Dear colleague,

The width at which your leaky logic row runs away follows from a linear sheet model. Take die and spreader as one infinite, perfectly bonded sheet with temperature uniform through its thickness. Its lateral conductance $K=\sum_i k_it_i$ (conductivity times thickness), heat capacity $C$ per area and heat loss $h$ per area and kelvin are positive constants. In the infinitely long strip $|x|<a$, leakage power per area rises by $g>0$ per kelvin; outside there is none. A small departure $\theta(x,\tau)$ from a steady temperature evolves in time $\tau$ as
\begin{equation}
C\,\partial_\tau\theta=K\,\partial_x^2\theta-h\theta+g\,\Theta(a-|x|)\,\theta ,
\end{equation}
with $\Theta$ the unit step.

\textbf{Threshold.} The operator is self-adjoint, so the largest rate $s$ among modes $\propto e^{s\tau}$ belongs to the nodeless even one: $\cos qx$ inside, $\propto e^{-\kappa|x|}$ outside, with $Kq^2=g-H$, $K\kappa^2=H$ and $H=h+Cs$. Continuity of temperature and flux gives $q\tan qa=\kappa$, or
\begin{equation}
a=W(H)\equiv\sqrt{\frac{K}{g-H}}\,\arctan\sqrt{\frac{H}{g-H}} .
\end{equation}
On $0<H<g$, $W$ rises monotonically from zero to infinity. There is thus one root, the critical cooling $H=h_c$, and $s=(h_c-h)/C$. For $g\le h$ every width is stable; for $g>h$ the condition for linear stability is
\begin{equation}
a<a_c=\sqrt{\frac{K}{g-h}}\,\arctan\sqrt{\frac{h}{g-h}} .
\end{equation}

\textbf{Scaling.} Five parameters with three independent dimensions leave two groups, $A=a/L$ and $\epsilon=g/h-1$, where $L=\sqrt{K/h}$. The capacity $C$ scales the rate without moving the threshold,
\begin{equation}
A_c=\epsilon^{-1/2}\arctan\epsilon^{-1/2},
\end{equation}
so $a_c\propto\sqrt K$ at fixed $g$ and $h$.

\textbf{Leakage.} The arctangent series, with $\arctan u=\pi/2-\arctan(1/u)$ for small $\epsilon$, gives
\begin{equation}
A_c=\begin{cases}
\dfrac{\pi}{2\sqrt\epsilon}-1+\dfrac{\epsilon}{3}+O(\epsilon^2), & \epsilon\ll1,\\[2ex]
\dfrac1\epsilon-\dfrac1{3\epsilon^2}+O(\epsilon^{-3}), & \epsilon\gg1.
\end{cases}
\end{equation}
Their domains of convergence meet at $\epsilon=1$, which I take as the crossover: $g=2h$, $A_c=\pi/4$.

\textbf{Width and conductance.} Inverting these series gives the critical slope,
\begin{equation}\label{eq:slope}
g_c=\begin{cases}
h+\dfrac{\pi^2K}{4(a+L)^2}+O(hA^{-5}), & A\gg1,\\[2ex]
\dfrac{\sqrt{Kh}}{a}+\dfrac{2h}{3}+O(hA), & A\ll1.
\end{cases}
\end{equation}
To leading order a wide row relies on local cooling, whereas a narrow row gains equally from doubling $K$ or $h$. The crossover lies at $K=16ha^2/\pi^2$.

\textbf{Cooling.} With $b=ga^2/K$ and $y=h_c/g$, the condition $a=W(h_c)$ becomes $\sqrt b=\arcsin\sqrt y/\sqrt{1-y}$. The right side is $\sqrt y\,[1+2y/3+O(y^2)]$ near $y=0$ and $\pi/(2\sqrt{1-y})-1+O(1-y)$ near $y=1$. Hence
\begin{equation}
\frac{h_c}{g}=\begin{cases}
b-\dfrac43b^2+O(b^3), & b\ll1,\\[2ex]
1-\dfrac{\pi^2}{4(\sqrt b+1)^2}+O(b^{-5/2}), & b\gg1,
\end{cases}
\end{equation}
with the crossover, $y=1/2$, at $b=\pi^2/8$.

\textbf{Numbers.} All parameters here are assumed, so the results are the model's. The die has conductivity 100 W/(m\,K) and thickness 0.05 mm; the layer representing your diamond spreader has 1500 W/(m\,K) and 0.2 mm. Take $h$ = 2 and $g$ = 10 W/(cm$^2$\,K), and $a$ = 0.5 mm. The unexpanded formulas give:

\begin{center}
\begin{tabular}{lcc}
 & Bare die & With spreader\\
\hline
$L$ (mm) & 0.500 & 3.91\\
$A$ & 1 & 0.128\\
$a_c$ (mm) & 0.116 & 0.905\\
$g_c$ (W/(cm$^2$\,K)) & 3.48 & 17.0\\
$h_c$ (W/(cm$^2$\,K)) & 7.71 & 0.740
\end{tabular}
\end{center}

Your row is unstable on the bare die and stable with the spreader, which carries it from the wide to the narrow side of the crossover. There the narrow form of Eq.~(\ref{eq:slope}) gives 15.6 W/(cm$^2$\,K) at leading order and 17.0 W/(cm$^2$\,K) with its correction. The spreader multiplies the critical width by 7.81 and the tolerable leakage slope by the smaller factor 4.88.

A rigid shift to the right separates the spreader's curve from the bare die's in the logarithmic plot of $g_c$ against $a$ at $h$ = 2 W/(cm$^2$\,K); the gain in $g_c$ is smaller than this shift because both curves fall more slowly than $1/a$ as they flatten towards $h$. A row is stable below its curve, and yours, at $a$ = 0.5 mm and $g$ = 10 W/(cm$^2$\,K), lies between the two. The wide form of Eq.~(\ref{eq:slope}) is drawn for the bare die and the corrected narrow form for the spreader, each close to the full result at your width.

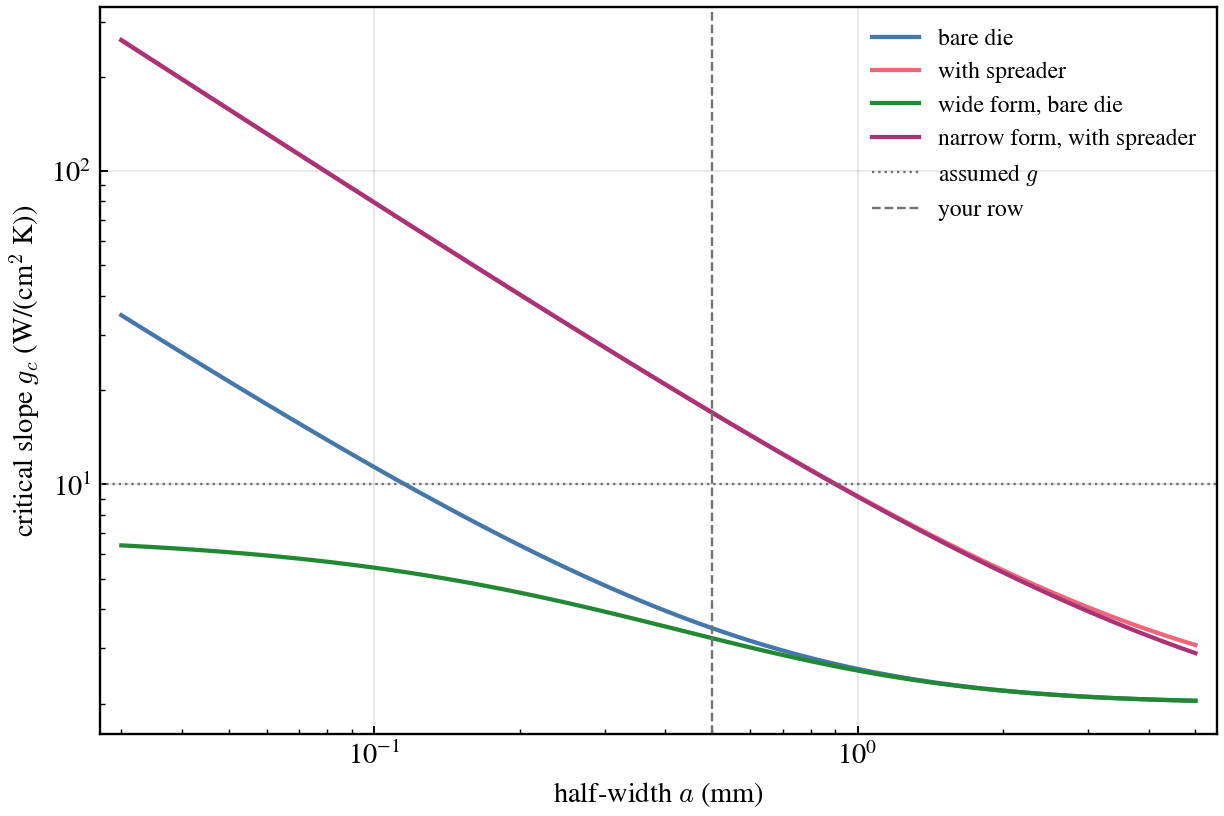

